**Site ratio of amphoteric silicon under arsenic pressure**

Silicon in a III-arsenide is a single donor on a group-III site, Si_III⁺, and a single acceptor on an arsenic site, Si_As⁻. Let D and A be their concentrations. The ratio r = A/D measures the compensation. It is derived here for a layer of GaₓIn₁₋ₓAs on InP in contact with As₄ vapour.

**Premises**

1. Silicon, gallium, indium and arsenic exchange between crystal and vapour at equilibrium. Temperature T, total pressure, composition x and strain are fixed; the As₄ partial pressure p varies.
2. Silicon is dilute on both sublattices, each of which has N₀ sites per volume. Silicon atoms are distributed at random, do not form pairs or complexes, and see one average free energy on each sublattice.
3. All silicon is ionised. Holes obey Boltzmann statistics, and the conduction band is parabolic.
4. As₄ is an ideal gas, and p° is the reference pressure.

**Step 1: the exchange event**

Move one silicon atom from a group-III site to an arsenic site. The vacated site is filled by gallium, and the displaced arsenic leaves as vapour:

Si_III⁺ + As_As + Ga(vapour) + 2e⁻ ⇌ Si_As⁻ + Ga_Ga + ¼As₄.

Both sides have one site on each sublattice and total charge −1. Two electrons are needed because the silicon changes from charge +1 to charge −1.

The event also changes the number of atomic arrangements W. Consider unit volume, so that concentrations are atom numbers. On the group-III sublattice, D falls by one and the number of gallium atoms N_Ga rises by one, which multiplies W by D/(N_Ga + 1). On the arsenic sublattice, A rises by one and the number of arsenic atoms N_As falls by one, which multiplies W by N_As/(A + 1). For large numbers of atoms and dilute silicon, N_Ga = xN₀ and N_As = N₀, so

W′/W = [D/(xN₀)]·[N₀/A] = D/(xA).

The configurational part of the free-energy change is −kT ln(W′/W) = kT ln(xA/D), where k is Boltzmann's constant.

Let g be the remaining free-energy change of the crystal, with electron energies counted from a level E_i that is fixed in Step 3. In the dilute limit g depends on T and x, but not on D or A. The vapour gains μ_As and loses μ_Ga, and the electron reservoir loses two electrons at the Fermi level E_F. At equilibrium the total change vanishes:

g + kT ln(xA/D) + μ_As − μ_Ga − 2(E_F − E_i) = 0.  (1)

**Step 2: the arsenic pressure**

One As₄ molecule supplies four atoms, hence

μ_As = ¼[μ° + kT ln(p/p°)],  (2)

where μ° is the chemical potential of As₄ at p°. Equilibrium between the alloy and the vapour requires

μ_Ga + μ_As = μ_GaAs(T, x),  (3)

where μ_GaAs is the chemical potential of the GaAs component in the alloy. It is constant under premise 1 in the dilute limit. Therefore

μ_As − μ_Ga = 2μ_As − μ_GaAs = ½μ° + ½kT ln(p/p°) − μ_GaAs.

The released arsenic contributes one quarter to the exponent of p. The gallium potential, which falls as the arsenic potential rises, contributes the other quarter. Filling the site with indium gives the same exponent, because μ_In + μ_As is fixed in the same way.

Insert this difference in (1) and solve for A/D:

A/D = K(T) (p/p°)^(−1/2) exp[2(E_F − E_i)/kT],  (4)

K(T) = (1/x) exp[−(g + ½μ° − μ_GaAs)/kT].

K also depends on the fixed composition and strain.

**Step 3: the electron density**

Let E_C and E_V be the band edges, E_g = E_C − E_V the gap, and N_C and N_V the effective densities of states. Define

z = N_C exp[(E_F − E_C)/kT],  n_i = √(N_C N_V) exp(−E_g/2kT).

Take E_i as the Fermi level at which z = n_i:

E_i = ½(E_C + E_V) + ½kT ln(N_V/N_C).

Then exp[(E_F − E_i)/kT] = z/n_i, and (4) becomes

r = A/D = κ (z/n_i)²,  κ = K(T)(p/p°)^(−1/2).  (5)

The electron density is n = N_C F(η), with η = (E_F − E_C)/kT and

F(η) = (2/√π) ∫₀^∞ √t dt/[1 + exp(t − η)].

If E_C − E_F ≫ kT, the 1 in the denominator drops out and F(η) = exp η, so n = z. For such nondegenerate electrons n_i is the intrinsic density, and

**[Si_As⁻]/[Si_III⁺] = K(T) (p/p°)^(−1/2) (n/n_i)².**  (6)

At fixed p the ratio grows as n². At fixed n it falls as p^(−1/2). For degenerate electrons (5) replaces (6).

**Step 4: fixed silicon content**

Let the total silicon concentration N = D + A be prescribed, and let silicon be the only charged impurity or defect. Then n follows from charge neutrality. Since D = N/(1 + r) and A = Nr/(1 + r), and the hole density is n_i²/z,

n(z) − n_i²/z = N(1 − r)/(1 + r),  r = κ(z/n_i)².  (7)

The left side rises with z and the right side falls, so there is one solution. Three consequences follow.

First, raise p at fixed N. This lowers κ and raises the right side at each z, so the solution moves to larger z. The left side is then larger, so the right side must be larger too, which requires a smaller r. Compensation therefore falls with arsenic pressure at fixed N as well.

Second, for nondegenerate electrons put u = n/n_i, so that u = √(r/κ). Equation (7) reads u − 1/u = (N/n_i)(1 − r)/(1 + r). Differentiate at fixed N, using d ln u = ½(d ln r − d ln κ), and eliminate N with (7):

d ln r/d ln κ = 1/{1 + [4r/(1 − r²)]·[(u² − 1)/(u² + 1)]}.

Because d ln κ = −½ d ln p,

d ln r/d ln p = −½ /{1 + [4r/(1 − r²)]·[(u² − 1)/(u² + 1)]}.  (8)

For u > 1 and r < 1 the pressure dependence is weaker than p^(−1/2), since n rises with p. The exponent −½ returns as r → 0.

Third, the right side of (7) vanishes at z_max = n_i κ^(−1/2). If n exceeds the hole density there, the solution lies below z_max for every N. The left side then stays bounded as N → ∞, so r → 1 and z → z_max. Further silicon divides equally between the sublattices, and the electron density saturates. For nondegenerate electrons the limit is n_i K^(−1/2)(p/p°)^(1/4).

**Numerical illustration: a model InGaAs layer on InP at 600 °C**

The temperature is T = (600 + 273.15) K = 873.15 K. The model layer has an assumed gap of 0.5 eV at this temperature, assumed effective densities of states N_C = 10¹⁸ cm⁻³ and N_V = 4 × 10¹⁹ cm⁻³, and an assumed exchange constant K = 5 × 10⁻⁴ for p° = 10⁵ Pa. The total silicon concentration is N = 5 × 10¹⁷ cm⁻³. The results belong to this model.

The definition in Step 3 gives n_i = 2.28 × 10¹⁷ cm⁻³. At p = 100 Pa,

κ = K(p°/p)^(1/2) = 0.0158.

Solving (7) with the full integral F(η) gives η = −0.532, z = 5.87 × 10¹⁷ cm⁻³ and n = 4.94 × 10¹⁷ cm⁻³. Equation (5) then yields

r = 0.0158 × (5.87 × 10¹⁷/2.28 × 10¹⁷)² = 0.105.

The donor and acceptor concentrations are D = 4.53 × 10¹⁷ cm⁻³ and A = 4.74 × 10¹⁶ cm⁻³. Using n in place of z would give 0.0741, which is too small because n < z in this layer.

The same calculation at three pressures gives:

| p (Pa) | κ | n (cm⁻³) | r = A/D |
|---|---|---|---|
| 10 | 0.0500 | 4.21 × 10¹⁷ | 0.229 |
| 100 | 0.0158 | 4.94 × 10¹⁷ | 0.105 |
| 1000 | 0.00500 | 5.40 × 10¹⁷ | 0.0410 |

From the first row to the second, κ falls by a factor of 3.16 and r by a factor of 2.18. The smaller change in r reflects the rise of z with pressure. At p = 100 Pa the electron density at growth temperature cannot exceed 1.20 × 10¹⁸ cm⁻³ in this model, however much silicon is added within the dilute limit.

The limiting electron density for N → ∞ is plotted against the As₄ pressure at 600 °C, with E_g = 0.5 eV, N_C = 10¹⁸ cm⁻³, N_V = 4 × 10¹⁹ cm⁻³ and K = 5 × 10⁻⁴ held fixed. Both curves rise with pressure, but the full integral F(η) falls increasingly below the nondegenerate p^(1/4) law. At p = 100 Pa that law would give 1.81 × 10¹⁸ cm⁻³ instead of 1.20 × 10¹⁸ cm⁻³.

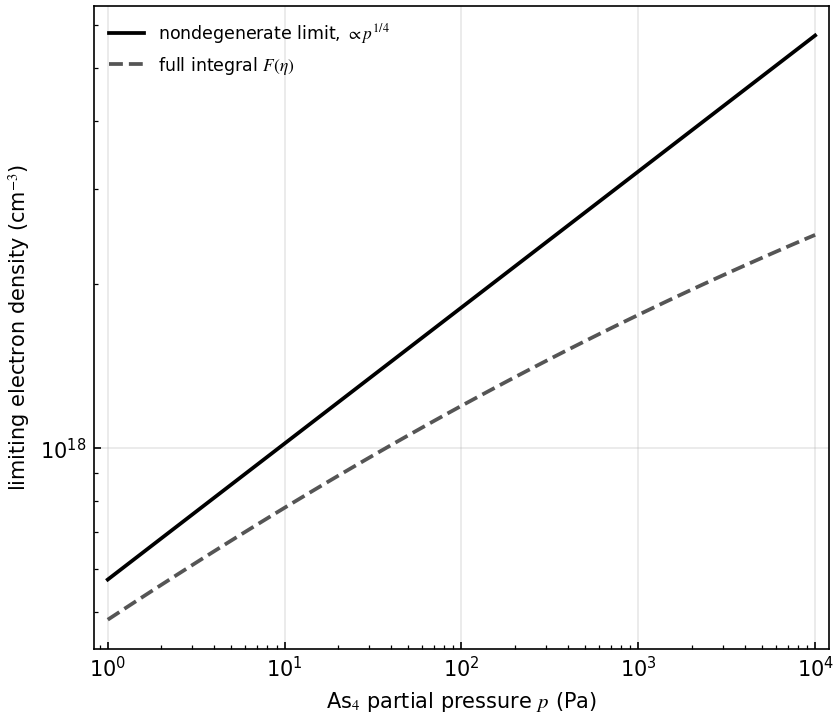

